# Solution key: Letort orders with respect to concentration and to time

**Problem.** A reaction order can be read from the initial rates of several runs or from the falling rate within one run.

1. Derive the relation between the two orders for a general rate law and for a power law.
2. Apply it to a reaction inhibited by its product and to one accelerated by its product.
3. Derive both orders with respect to Br₂ for H₂ + Br₂ → 2 HBr with a chain mechanism in which HBr inhibits, and evaluate them for one mixture.

## 1. Premises and definitions

The reactor is closed, well mixed, isothermal and of constant volume. One overall reaction with constant stoichiometry takes place. The stoichiometric numbers $\nu_i$ are negative for reactants and positive for products. The rate is

$$r=\frac{1}{\nu_i}\frac{dc_i}{dt}>0 ,$$

with the same value for every species $i$. It depends on time through the concentrations alone, $r=r(c_1,c_2,\dots)$, and this function is differentiable. The reference reactant is A, with concentration $a>0$ and initial value $a_0$.

**Order with respect to concentration, $n_c$.** Several runs start with different $a_0$ and the same initial concentrations of all other species. With $r_0$ the rate law evaluated at the initial composition,

$$n_c=\left(\frac{\partial\ln r_0}{\partial\ln a_0}\right)_{c_{i0},\,i\neq A}.$$

**Order with respect to time, $n_t$.** One run is followed, and the rate at each moment is plotted against the concentration of A at that moment:

$$n_t=\left(\frac{d\ln r}{d\ln a}\right)_{\text{along the run}}.$$

Logarithms of dimensional quantities are understood as logarithms of their ratios to fixed units, which drop out on differentiation.

## 2. General relation

**Step 1: stoichiometric path.** Dividing $dc_i/dt=\nu_i r$ by $da/dt=\nu_A r$ gives

$$\frac{dc_i}{da}=\frac{\nu_i}{\nu_A},\qquad c_i=c_{i0}+\frac{\nu_i}{\nu_A}(a-a_0).$$

The ratio $\nu_i/\nu_A$ is positive for a reactant and negative for a product.

**Step 2: chain rule.** Along this path all concentrations change together, so

$$n_t=a\,\frac{d\ln r}{da}=a\sum_i\frac{\nu_i}{\nu_A}\,\frac{\partial\ln r}{\partial c_i}. \tag{1}$$

**Step 3: separation of A.** The term $i=A$ has $\nu_i/\nu_A=1$ and equals the local partial order $n_A=\partial\ln r/\partial\ln a$. Hence

$$n_t-n_A=a\sum_{i\neq A}\frac{\nu_i}{\nu_A}\,\frac{\partial\ln r}{\partial c_i}. \tag{2}$$

The signs follow term by term:

- A product that lowers the rate has $\nu_i/\nu_A<0$ and $\partial\ln r/\partial c_i<0$. It raises $n_t$ above $n_A$.
- A product that increases the rate has $\nu_i/\nu_A<0$ and $\partial\ln r/\partial c_i>0$. It lowers $n_t$.
- A second reactant that increases the rate has two positive factors. It raises $n_t$, because it is consumed together with A.

**Step 4: power law.** Let $r=k\prod_i c_i^{n_i}$ with constant $k$ and $n_i$, and with $c_i>0$ for each species that appears. Then $\partial\ln r/\partial c_i=n_i/c_i$, and (1) becomes

$$\boxed{\,n_t=\sum_i n_i\,\frac{\nu_i}{\nu_A}\,\frac{a}{c_i}\,} \tag{3}$$

In the initial-rate series the other factors are constant, so $n_c=n_A$.

Two special cases follow when the rate law contains reactants alone:

- **Stoichiometric feed.** If $c_{i0}/a_0=\nu_i/\nu_A$, the path of Step 1 gives $c_i/a=\nu_i/\nu_A$ throughout the run. Each term of (3) reduces to $n_i$, and $n_t=\sum_i n_i$, the overall order.
- **Large excess of the other reactants.** For $i\neq A$, $a/c_i\to0$ as $c_{i0}\to\infty$ at fixed $a$ and $a_0$. Then $n_t\to n_A=n_c$.

## 3. Inhibition and acceleration by the product

Take A → P with $p=a_0-a$, so no product is present at the start. The constants satisfy $K>0$ and $n>0$.

**Inhibition.** Let

$$r=\frac{k\,a^n}{1+Kp}.$$

At the start $p=0$, so $r_0=k\,a_0^n$ and $n_c=n$. Along the run

$$\ln r=\ln k+n\ln a-\ln\left[1+K(a_0-a)\right].$$

The derivative of the bracket with respect to $a$ is $-K$. Together with the minus sign before the logarithm this gives a positive term:

$$\boxed{\,n_t=n+\frac{Ka}{1+K(a_0-a)}>n_c\,} \tag{4}$$

As $a$ falls, the numerator of the fraction decreases and its denominator increases. The order $n_t$ therefore decreases from $n+Ka_0$ at the start towards $n$ as $a\to0$. The two orders differ even at the first moment of the run, when $p=0$: $n_t$ contains the rate of change of $p$ with $a$, whereas $n_c$ is taken at fixed $p$.

**Acceleration (autocatalysis).** Let $r=k\,a^n(1+Kp)$. Again $r_0=k\,a_0^n$ and $n_c=n$. The logarithm of the bracket now enters with a plus sign, so

$$\boxed{\,n_t=n-\frac{Ka}{1+K(a_0-a)}<n_c\,} \tag{5}$$

A negative $n_t$ means that the rate rises while A is consumed. Setting (5) to zero gives $n\left[1+K(a_0-a)\right]=Ka$, or

$$a^*=\frac{n(1+Ka_0)}{K(1+n)} .$$

This lies below $a_0$ if $Ka_0>n$. Since the fraction in (5) grows with $a$, $n_t$ is negative for $a>a^*$ and positive for $a<a^*$. The rate then passes through a maximum at $a^*$.

## 4. Rate law for H₂ + Br₂ → 2 HBr

Write $h=[\mathrm{H_2}]$, $b=[\mathrm{Br_2}]$, $p=[\mathrm{HBr}]$, $x=[\mathrm{Br}]$, $y=[\mathrm{H}]$ and $m=[\mathrm{M}]$, where M is any collision partner. The model assumes the following elementary steps, with rates counted as reaction events per volume and time:

| Step | Rate |
|---|---|
| Br₂ + M → 2 Br + M | $k_1 b\,m$ |
| 2 Br + M → Br₂ + M | $k_{-1}x^2m$ |
| Br + H₂ → HBr + H | $k_2 x h$ |
| H + Br₂ → HBr + Br | $k_3 y b$ |
| H + HBr → H₂ + Br | $k_4 y p$ |

A further premise is the steady state of both atoms, in which their net formation rates are set to zero:

$$\text{H:}\quad k_2xh-k_3yb-k_4yp=0,$$

$$\text{Br:}\quad 2k_1bm-2k_{-1}x^2m-k_2xh+k_3yb+k_4yp=0.$$

Adding the two balances cancels the last three steps and leaves $k_1b=k_{-1}x^2$. Therefore

$$x=\sqrt{\frac{k_1b}{k_{-1}}},\qquad y=\frac{k_2xh}{k_3b+k_4p}.$$

The HBr balance is $dp/dt=k_2xh+k_3yb-k_4yp$. The H balance replaces $k_2xh-k_4yp$ by $k_3yb$, so $dp/dt=2k_3yb$. In the same way $-dh/dt=k_2xh-k_4yp=k_3yb$. For bromine, $-db/dt=k_1bm-k_{-1}x^2m+k_3yb=k_3yb$. The three balances thus agree with the overall stoichiometry, and $r=k_3yb$. Inserting $x$ and $y$ gives

$$r=\frac{k\,h\,b^{1/2}}{1+\kappa\,p/b},\qquad k=k_2\sqrt{\frac{k_1}{k_{-1}}},\qquad \kappa=\frac{k_4}{k_3}. \tag{6}$$

The dimensionless constant $\kappa$ compares the step in which H destroys HBr with the step in which H attacks Br₂.

## 5. The two orders with respect to Br₂

The run starts without HBr and with $h_0\ge b_0$. With Br₂ as reference reactant, the stoichiometric path is

$$h=h_0-b_0+b,\qquad p=2(b_0-b).$$

**Initial rates.** At $p=0$ equation (6) gives $r_0=k\,h_0\,b_0^{1/2}$. At fixed $h_0$ the order is

$$n_c=\tfrac12 .$$

**One run.** Multiplying numerator and denominator of (6) by $b$ and taking the logarithm gives

$$\ln r=\ln k+\ln h+\tfrac32\ln b-\ln(b+\kappa p).$$

The partial derivatives needed in (1) are

$$\frac{\partial\ln r}{\partial h}=\frac1h,\qquad
\frac{\partial\ln r}{\partial b}=\frac{3}{2b}-\frac{1}{b+\kappa p}=\frac{1}{2b}+\frac{\kappa p}{b(b+\kappa p)},\qquad
\frac{\partial\ln r}{\partial p}=-\frac{\kappa}{b+\kappa p}.$$

The ratios $\nu_i/\nu_A$ are 1 for H₂, 1 for Br₂ and −2 for HBr. Equation (1) yields

$$n_t=\frac12+\frac bh+\frac{\kappa p}{b+\kappa p}+\frac{2\kappa b}{b+\kappa p}.$$

The third term arises because loss of Br₂ strengthens the inhibition at fixed HBr. The fourth arises because HBr accumulates. Since $p+2b=2b_0$, their numerators add up to $2\kappa b_0$:

$$\boxed{\,n_t=\frac12+\frac bh+\frac{2\kappa b_0}{b+2\kappa(b_0-b)}\,} \tag{7}$$

For $\kappa>0$ and $0<b\le b_0$ both added terms are positive, so $n_t>n_c$.

**Limits.** At the start, $n_t=\tfrac12+b_0/h_0+2\kappa$. If $h_0>b_0$, then $b/h\to0$ as $b\to0$, while the last term of (7) tends to 1. The order then tends to $\tfrac32$.

**What the comparison proves.** For $\kappa=0$ equation (7) still gives $n_t=\tfrac12+b/h>n_c$. The inequality alone therefore does not establish inhibition by HBr, because consumption of H₂ has the same sign. Within this rate law the test is whether $n_t-n_c-b/h$ is positive. Its value at the start is $2\kappa$, which determines $\kappa$.

**Order from two points of a run.** Integrating the definition of $n_t$ between $b_0$ and $b_0/2$ gives

$$\bar n_t=\frac{\ln\left[r(b_0)/r(b_0/2)\right]}{\ln2}=\frac{1}{\ln2}\int_{b_0/2}^{b_0}n_t\,\frac{db}{b}. \tag{8}$$

The two-point order is the mean of $n_t$ over $\ln b$.

## 6. Numerical illustration

The mixture initially contains 1 mol/m³ of Br₂, 10 mol/m³ of H₂ and no HBr. The inhibition constant of the model is assumed to be $\kappa=$ 0.12. Equation (7) gives the following contributions:

| $b/b_0$ | $n_c$ | H₂ consumption, $b/h$ | HBr inhibition, last term of (7) | $n_t$ |
|---|---|---|---|---|
| 1 | 1/2 | 0.100 | 0.240 | 0.840 |
| 1/2 | 1/2 | 0.053 | 0.387 | 0.940 |
| 1/4 | 1/2 | 0.027 | 0.558 | 1.085 |

In each row the inhibition term exceeds the term from H₂ consumption.

The same halving of the Br₂ concentration now has two different effects:

- **Between two runs.** Halving $b_0$ at fixed $h_0$, without HBr, multiplies the initial rate by $2^{-1/2}=$ 0.707.
- **Within one run.** When half of the Br₂ has reacted, $h=$ 9.50 mol/m³ and $p=$ 1.00 mol/m³. Equation (6) gives
$$\frac{r(b_0/2)}{r(b_0)}=\frac{h}{h_0}\,\frac{2^{-1/2}}{1+2\kappa p/b_0},$$
which equals 0.542.

By (8) the second ratio corresponds to a mean order with respect to time of $\bar n_t=$ 0.884, compared with $n_c=\tfrac12$ from the initial rates. For this model mixture, the rate within the run falls more steeply with Br₂ than the initial rates do, because H₂ is consumed and HBr inhibits.

The plot below shows both rates on logarithmic axes, relative to their common value at 1 mol/m³ of Br₂, for $h_0=$ 10 mol/m³, $\kappa=$ 0.12 and no HBr at the start of any run. The slope of each curve is the order: it is constant at $n_c=\tfrac12$ for the initial rates, whereas within the run the curve is steeper from the start and steepens further as Br₂ is consumed.

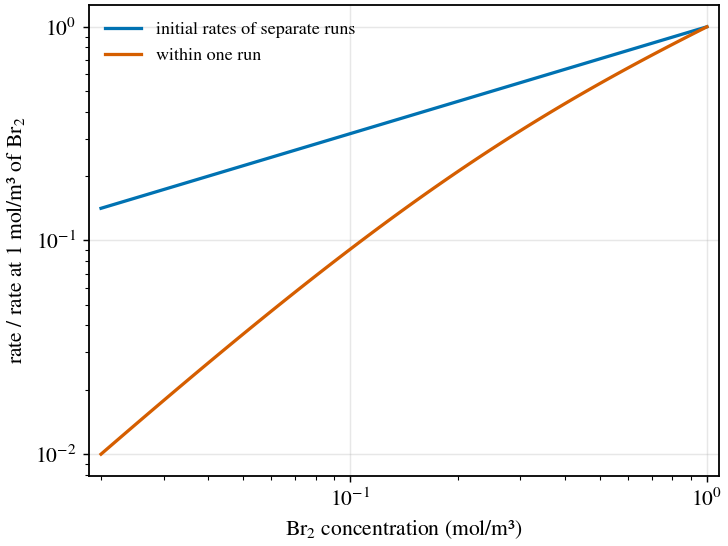

